# Estimating a trapped electron's oscillation energy from its radius

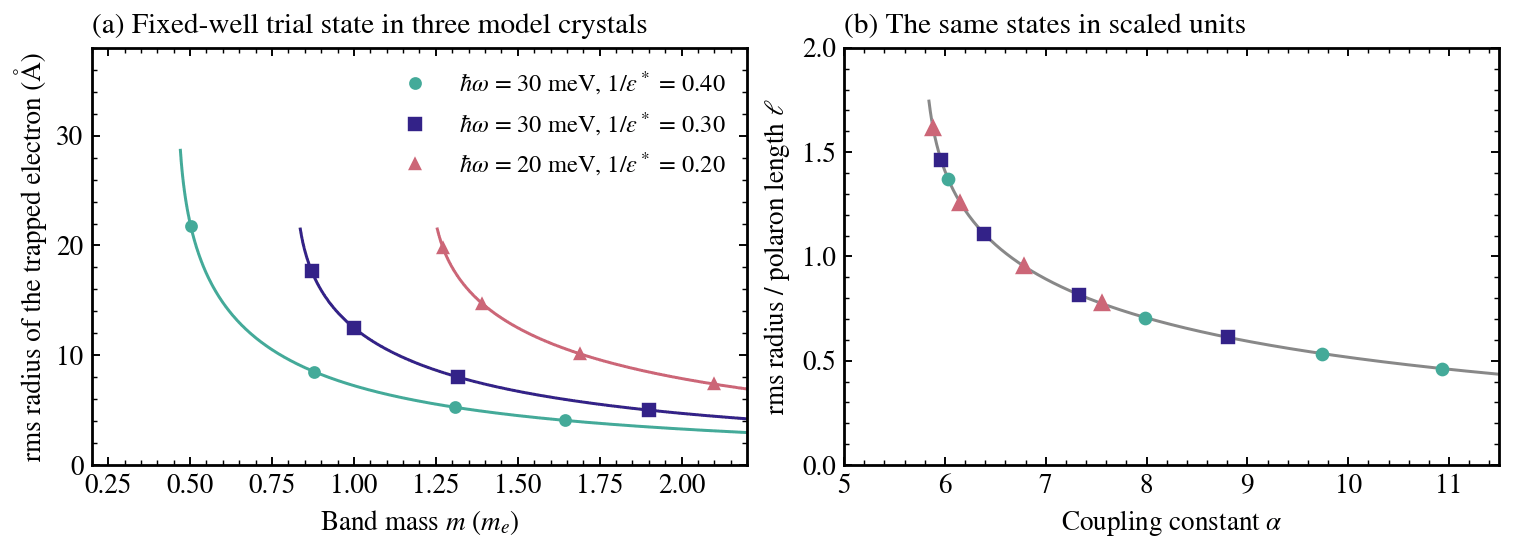

An electron in an ionic crystal polarises the lattice around it, and the polarisation pulls back on the electron. These curves come from a variational calculation for the Fröhlich model, in which the trial state holds the electron in a fixed harmonic well. They are drawn only where this state has a lower energy than an untrapped one. The three crystals are models with round parameters.

Neither panel shows how fast the electron oscillates in its well. You can get that from its size.

## 1. Know the axes

Panel (a) uses laboratory units. Panel (b) replaces them with two scaled quantities:

- The coupling constant $\alpha$ measures how strongly the electron and lattice interact. Within one crystal it grows as $\sqrt m$.
- The polaron length is $\ell=\sqrt{\hbar/2m\omega}$, where $\omega$ is the lattice vibration frequency.

In these units the three curves become one, so a relation found on the grey curve serves all three crystals.

## 2. Match a marker across the panels

Colours carry over, and so does the left-to-right order within each colour. Take the second dark blue square from the left. In (a) it sits at $m=1\,m_e$ and 12.5 Å; in (b) its height is about 1.1. Dividing the heights gives $\ell\approx11$ Å.

Check this against the definition. With $\hbar^2/2m_e=3.81$ eV Å$^2$ and $\hbar\omega=0.030$ eV, $\ell=\sqrt{3.81/0.030}=11.3$ Å. The markers are correctly paired.

## 3. Turn size into frequency

In the ground state of a harmonic well with frequency $\Omega$, each direction contributes $\hbar/2m\Omega$ to the mean square radius. Three directions give

$$r^2=\frac{3\hbar}{2m\Omega},\qquad\text{so}\qquad \frac{\Omega}{\omega}=\frac{3}{(r/\ell)^2}.$$

The height in panel (b) is all you need. For the dark blue square, $3/1.1^2\approx2.5$, so $\hbar\Omega\approx2.5\times30=75$ meV. Because the height is squared, a 2% reading error becomes about 4% in the energy.

## 4. Follow the ratio along the curve

Read the height of the rightmost teal circle in (b) and apply the formula. You should find that the electron oscillates roughly 14 times as fast as the lattice. The ions are then too slow to follow each swing. They respond mainly to the electron's charge cloud, averaged over its motion, and a fixed well is a reasonable picture.

Now go to the upper left end of the grey curve. The square of its height is close to 3, so the two frequencies are almost equal. Ions that move as fast as the electron have time to follow it, which a fixed well doesn't allow. The trapped state therefore first wins just where its central assumption is weakest. The abrupt start belongs to the trial state: the model's exact ground-state energy varies smoothly with $\alpha$.

## 5. Test the result in panel (a)

Look at the upper left ends of the dark blue and salmon curves. They lie at the same height but at different masses. For equal radii, the formula for $r^2$ says that $\Omega$ is inversely proportional to $m$. The masses, about 0.84 and 1.25 $m_e$, differ by a factor of 1.5, so the dark blue electron should oscillate 1.5 times as fast.

The legend agrees. At these ends $\Omega\approx\omega$, and the two lattice quanta are 30 and 20 meV.

## Try one

Find $\hbar\Omega$ for the rightmost salmon triangle in panel (b). Remember to use the lattice quantum for its colour.

*Answer: about 100 meV, five times the lattice quantum.*